CONSOLUTE POINT OF A LIQUID WITH ATOMS OF UNEQUAL SIZE

Statement

Two liquids 1 and 2 mix without change of volume. Their atoms occupy volumes r₁v₀ and r₂v₀, where v₀ is a fixed reference volume. The volume fractions are φ₁ and φ₂, with φ₁ + φ₂ = 1. In the Flory-Huggins model the free energy of mixing per volume v₀, divided by k_BT, is

f = (φ₁/r₁) ln φ₁ + (φ₂/r₂) ln φ₂ + χφ₁φ₂.

The spinodal is the curve on which the second derivative of f with respect to φ₂ vanishes:

1/(r₁φ₁) + 1/(r₂φ₂) = 2χ.

The consolute point, at which the miscibility gap closes, lies at

φ₂c = √r₁/(√r₁ + √r₂),  χ_c = ½(1/√r₁ + 1/√r₂)².

Let χ = w/(k_BT), where the interaction energy w per volume v₀ is positive and independent of temperature and composition. The gap then closes on heating, at

T_c = w/(k_Bχ_c).

The relative response of T_c to each size equals the critical volume fraction of that component:

∂ln T_c/∂ln r₁ = φ₁c,  ∂ln T_c/∂ln r₂ = φ₂c.

Question

A model liquid of the Al-Pb kind has small atoms 1 and large atoms 2. Let v₀ be the initial volume of a small atom, so that r₁ = 1, and let r₂ = 1.7, an assumed volume ratio. The interaction energy is assumed to be w = 0.2 eV. How do T_c and φ₂c respond to each of these changes, made one at a time from the same starting state?

a. The large atoms grow: r₂ is multiplied by 1.1.
b. The small atoms grow: r₁ is multiplied by 1.1.
c. Both kinds of atom grow by the factor 1.1.
d. The interaction energy w is multiplied by 1.1.
e. The large species grows without limit: r₂ → ∞.
f. The reference volume v₀ is doubled, while the liquid stays as it is.

In a, b, c and e, v₀ and w keep their values, so the interaction energy per unit volume is unchanged.

Answer by reasoning

A volume v₀ holds φ₁/r₁ atoms of kind 1 and φ₂/r₂ atoms of kind 2. Larger atoms are fewer atoms, and they contribute less entropy of mixing. The interaction term stays the same, so a higher temperature is needed to keep the liquid mixed. T_c therefore rises in a, b, c and e.

The critical composition follows from the balance r₁φ₁² = r₂φ₂², derived below. Growth of the large atoms must lower φ₂c, and growth of the small atoms must raise it. Equal growth of both leaves it unchanged.

The critical volume fractions also rank the effects. Since r₁ < r₂, the balance gives φ₁c > φ₂c. The same relative growth thus raises T_c more when it happens to the small atoms. In c the two responses add up to φ₁c + φ₂c = 1, so T_c is proportional to the common size factor.

In d, w multiplies T_c directly and does not enter φ₂c. In e, the large species loses its entropy of mixing per volume, but the small one keeps its own, so T_c approaches a finite limit. In f, both r₁ and r₂ are halved while w doubles. The physical liquid has not changed, and neither may T_c or φ₂c.

Answer by calculation

Starting state: χ_c = 1.56, T_c = 1487 K, φ₂c = 0.434.

a. T_c = 1549 K, a rise of 4.17 percent; φ₂c = 0.422.
b. T_c = 1568 K, a rise of 5.48 percent; φ₂c = 0.446.
c. T_c = 1635 K, a rise by the factor 1.1; φ₂c = 0.434.
d. T_c = 1635 K, the same rise as in c; φ₂c = 0.434.
e. T_c → 2w/k_B = 4642 K, which is 3.12 times the starting value; φ₂c → 0.
f. χ_c doubles to 3.12; T_c = 1487 K and φ₂c = 0.434, as at the start.

The response coefficients give a and b without a new evaluation of χ_c. With the slope held at its starting value, T_c is multiplied by 1.1 raised to the power φ₂c in a and φ₁c in b. The estimated rises are 4.22 percent and 5.54 percent. Both lie above the calculated ones, because the critical fraction of a component falls as its atoms grow, and the slope falls with it.

The composition can be estimated in the same way from

∂φ₂c/∂ln r₂ = −½φ₁cφ₂c.

For a this predicts that φ₂c falls by 0.0117; the calculated fall is 0.0117.

In atomic fractions x₁ and x₂ the critical point lies elsewhere. Since x₂/x₁ = (φ₂/r₂)/(φ₁/r₁), the critical ratio is x₂c/x₁c = (r₁/r₂)^(3/2). The starting state has x₂c = 0.311, and change a lowers it to 0.281.

Proof

1. Spinodal. With φ₁ = 1 − φ₂, two derivatives of f with respect to φ₂ give

f″ = g − 2χ,  g = 1/(r₁φ₁) + 1/(r₂φ₂).

Setting f″ = 0 gives the spinodal.

2. Lowest point of g. Multiplying g by φ₁ + φ₂ = 1 and completing the square gives

g = (1/√r₁ + 1/√r₂)² + [√(φ₂/(r₁φ₁)) − √(φ₁/(r₂φ₂))]².

The bracket vanishes when r₁φ₁² = r₂φ₂², that is, when φ₂/φ₁ = √(r₁/r₂). This is φ₂c. The first term is then the minimum of g, and it equals 2χ_c.

3. Closing of the gap. For χ ≤ χ_c, f″ is positive except at φ₂c when χ = χ_c. Hence f is strictly convex, and no mixture can lower its free energy by separating. For χ > χ_c, f is concave near φ₂c, and a mixture there does lower its free energy by separating.

Two coexisting compositions share a tangent to f, so they enclose a point with f″ ≤ 0. As χ falls to χ_c, such points converge to φ₂c. If the coexisting compositions stayed apart in this limit, f at χ_c would have a common tangent at two compositions, which strict convexity forbids. Both therefore merge at φ₂c.

4. Response of T_c. The spinodal temperature at composition φ₂ is 2w/(k_Bg), and T_c is its maximum over φ₂. At a maximum, a small shift of φ₂ has no first-order effect, so r₁ and r₂ may be varied at fixed composition. The relative response to rᵢ is then the share of 1/(rᵢφᵢ) in g. Write K for the common value of r₁φ₁² and r₂φ₂² at the critical point. Then 1/(rᵢφᵢ) = φᵢ/K and g = 1/K, so the share is φᵢc.

5. Response of φ₂c. The ratio φ₂c/φ₁c = √(r₁/r₂) gives ln φ₂c − ln(1 − φ₂c) = ½ ln(r₁/r₂). Differentiation with respect to ln r₂ gives (∂φ₂c/∂ln r₂)/(φ₁cφ₂c) = −½, the coefficient used above.

6. Limit of a large second species. For r₁ = 1,

φ₂c = 1/(1 + √r₂),  χ_c = ½(1 + 1/√r₂)².

As r₂ → ∞, χ_c tends to ½ and φ₂c√r₂ tends to 1, so φ₂c vanishes as 1/√r₂. Since T_c rises with r₂, the value 2w/k_B bounds every increase obtained by enlarging the second species alone.

Step 6, the limit of a large second species, is illustrated by the spinodal temperature 2w/(k_Bg) against φ₂ for three values of r₂, with r₁ = 1 and w = 0.2 eV held fixed. As r₂ grows, the maximum of the spinodal, which is the consolute point, moves up and towards small φ₂. Its path, T_c = (2w/k_B)(1 − φ₂c)², follows from the two expressions above by eliminating r₂ and ends at 2w/k_B when φ₂c reaches 0.

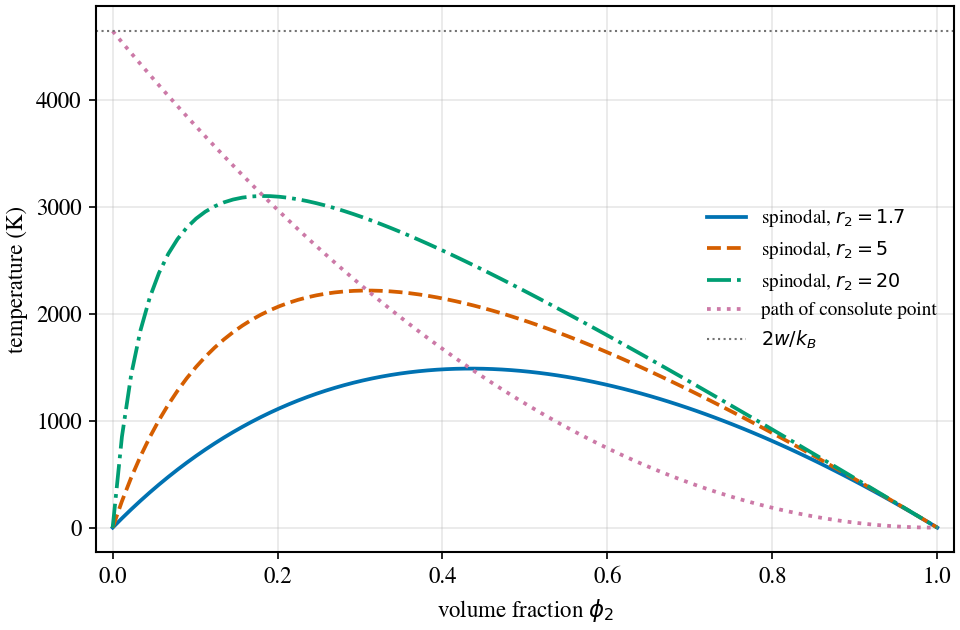

